Phase-averaged transmission through two grain boundaries

An electron in a wire with one propagating mode meets two boundaries in succession, with transmission probabilities T₁ and T₂. We derive the transmission through the pair, average it over the phase of a round trip between the boundaries, and find the quantity that adds in series. At each line marked "Predict", write down your answer before reading on.

Premises

P1. The electrons are independent and scatter elastically. The wire has three regions: the part left of boundary 1, the grain between the boundaries, and the part right of boundary 2. Each region carries one propagating mode at the Fermi energy. The two spin states scatter alike and do not mix.

P2. Amplitudes are normalised to flux, so the squared modulus of an amplitude is the probability current of that wave. This convention absorbs any difference in velocity between the regions.

P3. The grain has length L. Inside it the electron is not scattered and keeps its phase coherence. A wave crossing it in either direction gains the factor exp(ikL), where k is the wave number at the Fermi energy. Coupling of the boundaries through evanescent waves is left out of the model.

P4. Each boundary conserves current, and its transmission probability satisfies 0 < Tⱼ ≤ 1, with j = 1, 2.

P5. The wire ends in two reservoirs that absorb outgoing electrons without reflection. At zero temperature and in linear response, the Landauer formula gives the conductance of a wire of transmission T as G = G₀T. Here G₀ = 2e²/h includes spin, e is the elementary charge and h is Planck's constant.

P6. Averages, written ⟨…⟩, run over an ensemble of wires that share the same T₁ and T₂. The round-trip phase φ, defined in Step 3, is uniformly distributed between 0 and 2π.

Step 1. Describe one boundary

Let r and t be the reflection and transmission amplitudes for a wave arriving from the left, and r′ and t′ those for a wave arriving from the right. Their phases refer to the position of the boundary. By linearity,

outgoing on the left = r × (incoming from the left) + t′ × (incoming from the right),
outgoing on the right = t × (incoming from the left) + r′ × (incoming from the right).

Predict: if the materials on the two sides differ, can the reflection probability depend on the side of arrival?

It cannot. By P2 and P4 the sum of the squared moduli is the same for outgoing and incoming waves, so the scattering matrix, with rows (r, t′) and (t, r′), is unitary. Its columns and rows therefore have unit length. The first column gives |r|² + |t|² = 1, and the second row gives |t|² + |r′|² = 1. Subtraction gives |r′|² = |r|². For boundary j we can thus write

|tⱼ|² = Tⱼ,  |rⱼ|² = |rⱼ′|² = Rⱼ = 1 − Tⱼ.  (1)

Step 2. Join the boundaries

Send in a wave of unit amplitude from the left and none from the right. Just to the right of boundary 1, call the amplitude of the right-moving wave A and that of the left-moving wave B.

Predict: which two contributions make up A, and how does B follow from A?

The right-moving wave consists of the transmitted part of the incident wave and the reflected part of B. The left-moving wave is A after it has crossed the grain, been reflected at boundary 2 and crossed back. Hence

A = t₁ + r₁′B,
B = r₂ exp(2ikL) A.

Insert the second equation into the first and collect the terms in A:

A = t₁/[1 − r₁′r₂ exp(2ikL)].

The denominator cannot vanish, because P4 and (1) give |r₁′r₂| < 1. To leave on the right, the wave A crosses the grain once more and passes boundary 2. The transmission amplitude of the pair is therefore

t₁₂ = t₂ exp(ikL) A = t₁t₂ exp(ikL)/[1 − r₁′r₂ exp(2ikL)].  (2)

Step 3. Turn the amplitude into a probability

Write the factor gained in one round trip in polar form:

r₁′r₂ exp(2ikL) = q exp(iφ),
q = √(R₁R₂),  φ = 2kL + arg r₁′ + arg r₂.

The phase is taken modulo 2π, and 0 ≤ q < 1. If q = 0 the factor vanishes and φ may be given any value. One way to satisfy P6 is to hold k and the reflection phases fixed and spread L uniformly over an interval of length π/k, since 2kL then sweeps uniformly through 2π.

The squared modulus of the denominator in (2) is

[1 − q exp(iφ)][1 − q exp(−iφ)] = 1 + q² − 2q cos φ.

The numerator has squared modulus T₁T₂, so

T(φ) = T₁T₂/(1 + q² − 2q cos φ).  (3)

Predict: at which phases is T largest and smallest? Can it exceed 1?

The denominator is smallest at φ = 0 and largest at φ = π, which gives

Tmax = T₁T₂/(1 − q)²,  Tmin = T₁T₂/(1 + q)².  (4)

Since T₁T₂ = (1 − R₁)(1 − R₂) = 1 − R₁ − R₂ + q², we have

(1 − q)² − T₁T₂ = R₁ + R₂ − 2q = (√R₁ − √R₂)².

This is not negative, so Tmax ≤ 1, with equality when R₁ = R₂.

Step 4. Average over the phase

By P6, ⟨T⟩ is the integral of T(φ) from 0 to 2π, divided by 2π.

Predict: the mean of cos φ is zero. Does it follow that ⟨T⟩ = T₁T₂/(1 + q²)?

It does not, because (3) is not linear in cos φ. To do the integral, expand each factor of the denominator as a geometric series:

1/[1 − q exp(iφ)] = Σₙ qⁿ exp(inφ),  n = 0, 1, 2, …

Term n belongs to the path that makes n round trips before leaving. Multiplying this series by its complex conjugate, with summation index m, gives

T(φ) = T₁T₂ Σₙ Σₘ qⁿ⁺ᵐ exp[i(n − m)φ].  (5)

The moduli of the terms in the double sum are independent of φ and add to 1/(1 − q)², which is finite. By the Weierstrass test the series converges uniformly, so we may integrate it term by term.

Predict: which terms survive?

For n ≠ m, the function exp[i(n − m)φ] runs through a whole number of periods and integrates to zero. For n = m it equals 1. The diagonal terms remain, and they form another geometric series:

⟨T⟩ = T₁T₂ Σₙ q²ⁿ = T₁T₂ Σₙ (R₁R₂)ⁿ = T₁T₂/(1 − R₁R₂).  (6)

The term T₁T₂(R₁R₂)ⁿ is the product of the probabilities for entering the grain, making n round trips and leaving on the right. The average has thus removed the interference between different paths and left the sum of their probabilities.

Finally, 1 − R₁R₂ = 1 − (1 − T₁)(1 − T₂) = T₁ + T₂ − T₁T₂, so

⟨T⟩ = T₁T₂/(T₁ + T₂ − T₁T₂).  (7)

This expression is unchanged when the boundaries are exchanged, and it reduces to T₁ when T₂ = 1. Comparison of (6) with (4) also shows that ⟨T⟩ = √(Tmax Tmin), because (1 − q)(1 + q) = 1 − R₁R₂.

Step 5. Find the quantity that adds

Predict: take the reciprocal of (7). What must be subtracted to leave one term for each boundary?

The reciprocal is

1/⟨T⟩ = 1/T₁ + 1/T₂ − 1.

Subtracting 1 from both sides gives (1/T₁ − 1) + (1/T₂ − 1) on the right, that is,

(1 − ⟨T⟩)/⟨T⟩ = (1 − T₁)/T₁ + (1 − T₂)/T₂.  (8)

Define xⱼ = (1 − Tⱼ)/Tⱼ. Then (8) reads ⟨T⟩ = 1/(1 + x₁ + x₂). Neither xⱼ is negative, so ⟨T⟩ cannot exceed the smaller of T₁ and T₂. By (6), it cannot fall below T₁T₂, the term without round trips.

Step 6. Translate into resistance

By P5, a wire with T = 1 has resistance 1/G₀, which we call the contact resistance. A wire containing boundary j and no other has resistance 1/(G₀Tⱼ) = 1/G₀ + xⱼ/G₀. The boundary therefore adds xⱼ/G₀.

Predict: is the reciprocal of the mean conductance of the pair equal to the sum of the resistances of two such single-boundary wires?

With ⟨G⟩ = G₀⟨T⟩, equation (8) gives

1/⟨G⟩ = 1/G₀ + x₁/G₀ + x₂/G₀.  (9)

The two boundary resistances add in series, and the contact resistance appears once. Adding the resistances of two single-boundary wires would count it twice and overshoot by 1/G₀.

Step 7. Check what has been averaged

Predict: does (8) still hold if we form (1 − T)/T for each wire first and average afterwards?

From (3) and the expression for T₁T₂ in Step 3,

[1 − T(φ)]/T(φ) = (R₁ + R₂ − 2q cos φ)/(T₁T₂).

This is linear in cos φ, so the cosine term averages to zero. Using Rⱼ/Tⱼ = xⱼ and 1/Tⱼ = 1 + xⱼ,

⟨(1 − T)/T⟩ = x₁(1 + x₂) + x₂(1 + x₁) = x₁ + x₂ + 2x₁x₂.  (10)

The mean resistance is consequently

⟨1/G⟩ = 1/⟨G⟩ + 2x₁x₂/G₀.  (11)

It exceeds 1/⟨G⟩ whenever both boundaries reflect. Under P1 to P6, the addition rule (8) is thus a statement about the averaged transmission. That average fixes the expected total conductance N⟨G⟩ of N uncoupled wires drawn from the ensemble and connected in parallel, since their conductances add.

Numerical illustration: a Cu/Ta interface followed by a Cu boundary

Take a single-mode model wire in which the electron passes from Ta into a Cu grain and then crosses a boundary into a second Cu grain. Assume T₁ = 0.4 for the Cu/Ta interface and T₂ = 0.85 for the Cu boundary. Both are assumed parameters, and the results below belong to this model.

Predict: between which bounds must ⟨T⟩ lie, and which term in (9) is the largest?

Step 5 places ⟨T⟩ between T₁T₂ = 0.340 and T₁ = 0.4. The reflection probabilities are R₁ = 0.60 and R₂ = 0.15, so q = 0.30. By (4), the transmission of an individual wire lies between Tmin = 0.201 and Tmax = 0.694. At φ = 0 the pair therefore transmits more than the interface does by itself.

How far can the transmission of one wire stray from the phase average? The plot shows T(φ) from (3) over one period for T₁ = 0.4 and T₂ = 0.85, with horizontal lines at T₁ and at the average ⟨T⟩ from (7). The curve rises well above T₁ near φ = 0 and 2π, but it passes through a broad minimum around φ = π, and its average lies slightly below T₁.

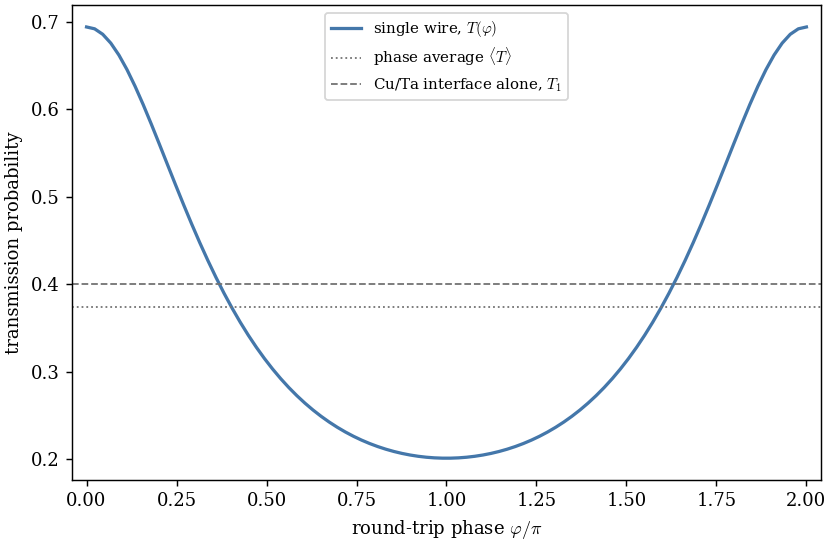

Equation (7) gives the average:

⟨T⟩ = 0.340/0.910 = 0.3736.

The additive quantities are x₁ = 1.500 and x₂ = 0.176. Their sum, 1.676, agrees with (1 − ⟨T⟩)/⟨T⟩ = 1.676, as (8) requires. The terms of (9) are:

Contact resistance, 1/G₀: 12.906 kΩ
Cu/Ta interface, x₁/G₀: 19.360 kΩ
Cu boundary, x₂/G₀: 2.278 kΩ
Total, 1/⟨G⟩: 34.544 kΩ

The Cu/Ta interface is the largest term, with 56.0 % of the total. Averaging the resistances of the same wires instead gives, by (11), ⟨1/G⟩ = 41.376 kΩ, which is 19.8 % above the series sum 1/⟨G⟩.